# Worked problem: the classical bound on the partition function in a Si inversion layer

## Problem

An electron in a silicon inversion layer moves along the normal $z$ to the oxide interface, which lies at $z=0$. The gate carries a positive charge $qN$ per unit area, where $q$ is the elementary charge and $N$ = 2 × 10¹² cm⁻². The temperature is $T$ = 300 K. The static dielectric constant of silicon is $\varepsilon_r$ = 11.7 (compiled value at 300 K, Ioffe Institute).

The model rests on three assumptions:

- The oxide is a charge-free hard wall.
- The electric field $\mathcal E$ keeps its interface value throughout the silicon and is held fixed.
- The motion along $z$ has a constant effective mass, assumed to be $m$ = 0.9 $m_e$.

All results below belong to this model. With the force $f=q\mathcal E$, the Hamiltonian is

$$
H=\frac{p^2}{2m}+V(z),\qquad
V(z)=\begin{cases} fz, & z>0,\\ +\infty, & z\le 0.\end{cases}
$$

Energies are measured from the bottom of the well. We write $\beta=1/k_BT$, $Z=\mathrm{Tr}\,e^{-\beta H}$ and $F=-k_BT\ln Z$, with the trace taken over the motion along $z$, without spin or valley factors.

**(a)** Show from the imaginary-time path integral that $Z$ cannot exceed the classical partition function $Z_{\rm cl}$.

**(b)** Evaluate $Z_{\rm cl}$ and the classical free energy $F_{\rm cl}$.

**(c)** Find $Z$ and $F$ from the energy levels, with a bound on the error of truncating the sum.

**(d)** For independent electrons with Boltzmann statistics, compare the classical and quantum sheet densities at equal chemical potential.

**(e)** Use the result of (a) to bound the ground-state energy from below.

## Solution

### (a) The bound

For a free particle, the diagonal element of $e^{-\beta p^2/2m}$ in the position basis is a Gaussian integral:

$$
\int_{-\infty}^{\infty}\frac{dp}{2\pi\hbar}\,e^{-\beta p^2/2m}=\frac1\lambda,
\qquad \lambda=\sqrt{\frac{2\pi\hbar^2\beta}{m}} .
$$

This defines the thermal wavelength $\lambda$. The same integral appears in the classical partition function, which we normalise to one state per phase-space area $2\pi\hbar$:

$$
Z_{\rm cl}=\int\frac{dz\,dp}{2\pi\hbar}\,e^{-\beta[p^2/2m+V(z)]}
=\frac1\lambda\int dz\,e^{-\beta V(z)} .
$$

Let $V$ be bounded below and continuous away from hard walls, and let $e^{-\beta V}$ be integrable. The triangular well meets these conditions. The Feynman–Kac formula then writes the trace as an average over closed paths:

$$
Z=\frac1\lambda\int_{-\infty}^{\infty} dz\,
\left\langle \exp\left[-\beta\int_0^1 du\,V\big(z+b(u)\big)\right]\right\rangle . \tag{1}
$$

Here $u$ is the imaginary time in units of $\beta\hbar$, and a path that reaches the wall has weight zero. The brackets denote the normalised average over free Brownian bridges $b(u)$. These are Gaussian paths with $b(0)=b(1)=0$, zero mean and variance $(\lambda^2/2\pi)\,u(1-u)$. Their distribution does not depend on the starting point $z$.

The exponential is convex, so Jensen's inequality applies to the time average along each path:

$$
\exp\left[-\beta\int_0^1 du\,V\big(z+b(u)\big)\right]
\le\int_0^1 du\,e^{-\beta V(z+b(u))} .
$$

For a path that reaches the wall, the left side is replaced by zero and the right side is non-negative, so the inequality holds there too.

Insert this into (1). The integrand is non-negative, so Tonelli's theorem lets us integrate over $z$ first:

$$
Z\le\frac1\lambda\int_0^1 du\,
\left\langle\int_{-\infty}^{\infty} dz\,e^{-\beta V(z+b(u))}\right\rangle .
$$

For a fixed path and a fixed $u$, the displacement $b(u)$ is a constant, and the substitution $z\to z-b(u)$ removes it. The path average and the integral over $u$ then each give a factor of one. Since $-\ln Z$ decreases with $Z$,

$$
\boxed{\,Z\le\frac1\lambda\int dz\,e^{-\beta V(z)}=Z_{\rm cl},
\qquad F\ge F_{\rm cl}\,} \tag{2}
$$

at every temperature.

With $d$ coordinates of equal mass, each coordinate has its own bridge, and the same steps give $Z\le\lambda^{-d}\int d^dx\,e^{-\beta V}$. For several particles this argument takes the trace over unsymmetrised states, in which each path closes on itself, so it applies to distinguishable particles.

### (b) The classical values

Gauss's law gives the field $\mathcal E=qN/(\varepsilon_r\varepsilon_0)$ = 3.09 × 10⁵ V/cm. The three quantities that fix the problem are then

- the force, $f$ = 30.93 meV/nm;
- the kinetic coefficient, $\hbar^2/2m$ = 42.33 meV nm²;
- the thermal energy, $k_BT$ = 25.85 meV.

The thermal wavelength is

$$
\lambda=\sqrt{\frac{4\pi\,(\hbar^2/2m)}{k_BT}}
=\sqrt{\frac{4\pi\times 42.33\ \text{meV nm}^2}{25.85\ \text{meV}}}
=4.536\ \text{nm}.
$$

The configuration integral is $\int_0^\infty e^{-\beta fz}\,dz=k_BT/f$ = 0.8358 nm. Hence

$$
Z_{\rm cl}=\frac{k_BT}{f\lambda}
=\frac{0.8358\ \text{nm}}{4.536\ \text{nm}}
=0.1842,
$$

and $F_{\rm cl}=-k_BT\ln Z_{\rm cl}$ = **43.73 meV**. By (2), the quantum free energy is at least this large.

### (c) The quantum values

Introduce the energy and length scales

$$
E_*=\left(\frac{\hbar^2f^2}{2m}\right)^{1/3}
=\left[42.33\ \text{meV nm}^2\times\left(30.93\ \text{meV/nm}\right)^2\right]^{1/3}
=34.34\ \text{meV}
$$

and $\ell=E_*/f$ = 1.11 nm, which satisfy $\hbar^2/(2m\ell^2)=E_*$. With $x=z/\ell$ and $a=E/E_*$, the Schrödinger equation becomes

$$
-\psi''(x)+x\,\psi(x)=a\,\psi(x).
$$

The solution that decays at large $x$ is the Airy function $\mathrm{Ai}(x-a)$. The wall requires $\mathrm{Ai}(-a)=0$, so the levels are $E_n=a_nE_*$, where $-a_1>-a_2>\dots$ are the zeros of $\mathrm{Ai}$.

Define $t=\beta E_*$, which here equals 1.328. Then $\lambda=\ell\sqrt{4\pi t}$ and $k_BT/f=\ell/t$, so (2) reads

$$
Z=\sum_{n=1}^\infty e^{-ta_n}\le\frac{1}{2\sqrt\pi\,t^{3/2}}=Z_{\rm cl}
\qquad\text{for every } t>0. \tag{3}
$$

The first eight terms are:

| $n$ | $a_n$ | $E_n$ (meV) | $e^{-ta_n}$ |
|---|---|---|---|
| 1 | 2.338 | 80.3 | 0.0448 |
| 2 | 4.088 | 140.4 | 0.00438 |
| 3 | 5.521 | 189.6 | 6.53 × 10⁻⁴ |
| 4 | 6.787 | 233.1 | 1.21 × 10⁻⁴ |
| 5 | 7.944 | 272.8 | 2.61 × 10⁻⁵ |
| 6 | 9.023 | 309.9 | 6.23 × 10⁻⁶ |
| 7 | 10.040 | 344.8 | 1.61 × 10⁻⁶ |
| 8 | 11.009 | 378.1 | 4.46 × 10⁻⁷ |

Their sum is $Z_8$ = 0.04997.

Inequality (3) also controls the remainder $R=Z-Z_8$. Choose $s$ with $0<s<t$. For $n\ge9$ we have $e^{-ta_n}\le e^{-(t-s)a_9}\,e^{-sa_n}$. Summing over $n$ and applying (3) with $s$ in place of $t$ gives

$$
R\le\frac{e^{-(t-s)a_9}}{2\sqrt\pi\,s^{3/2}} .
$$

The logarithmic derivative of the right side with respect to $s$ is $a_9-3/(2s)$, so the tightest bound has $s=3/(2a_9)$. With $a_9$ = 11.936, this is $s$ = 0.126, which lies below $t$ as required. The result is $R\le$ 3.7 × 10⁻⁶.

Using $Z_8$ for $Z$ therefore overestimates $F$ by $k_BT\ln(1+R/Z_8)\le k_BT\,R/Z_8$, which is at most 0.002 meV. To this accuracy,

$$
F=-k_BT\ln Z_8=\mathbf{77.46}\ \textbf{meV},
\qquad F-F_{\rm cl}=33.73\ \text{meV}.
$$

The difference is positive, as (2) requires, and corresponds to $Z/Z_{\rm cl}$ = 0.271.

### (d) The sheet density

Let $\mu$ be the chemical potential, with $e^{\beta(\mu-E_1)}\ll1$, and give each state of energy $E$ the Boltzmann occupation $e^{\beta(\mu-E)}$. Take the motion in the plane to be free and separable from that along $z$. The sheet density is then

$$
n_s=G\,e^{\beta\mu}Z ,
$$

where $G$ is the in-plane partition function per unit area, including spin and valley multiplicities. Free motion gives the same Gaussian momentum integral in the classical and quantum treatments, so $G$ cancels in the ratio. At equal $\mu$,

$$
\frac{n_{s,\rm cl}}{n_s}=\frac{Z_{\rm cl}}{Z}=3.69.
$$

At equal density, the quantum chemical potential lies above the classical one by $k_BT\ln(Z_{\rm cl}/Z)=F-F_{\rm cl}$ = 33.7 meV. By (2), this shift is non-negative for any field, mass and temperature that satisfy the premises above.

### (e) A lower bound on the ground-state energy

Every term of $Z$ is positive, so $Z\ge e^{-\beta E_1}$ and $E_1\ge F\ge F_{\rm cl}$. With $Z_{\rm cl}$ from (3),

$$
E_1\ge E_*\,\frac{\ln\left(2\sqrt\pi\,t^{3/2}\right)}{t}.
$$

The level $E_1$ does not depend on temperature, so we may choose $t$ to make the right side as large as possible. Its derivative is $E_*\left[3/2-\ln(2\sqrt\pi\,t^{3/2})\right]/t^2$, which changes from positive to negative at $t_m=e/(4\pi)^{1/3}$ = 1.169. At this point the logarithm equals $3/2$, and

$$
E_1\ge\frac{3E_*}{2t_m}=\frac{3(4\pi)^{1/3}}{2e}\,E_*
=1.283\,E_*=44.1\ \text{meV}.
$$

The classical phase-space integral thus places the lowest level at least **44.1 meV** above the bottom of the well. The level found in (c), $E_1$ = 80.3 meV, satisfies this bound.

The quantum free energy $F$, summed over the first eight levels, lies above the classical $F_{\rm cl}$ and below $E_1$ throughout the plotted temperature range, with $f$ = 30.93 meV/nm and $m$ = 0.9 $m_e$ held fixed. As $T\to0$, $F$ approaches $E_1$ while $F_{\rm cl}$ falls to zero. The classical curve gives its best bound on $E_1$ at its maximum, 44.1 meV, reached at $t=t_m$, or $T$ = 341 K.

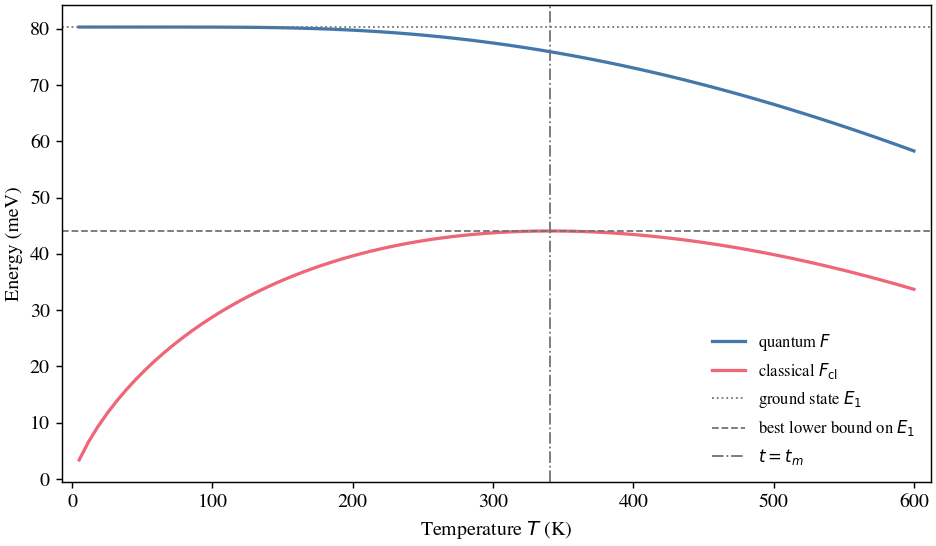

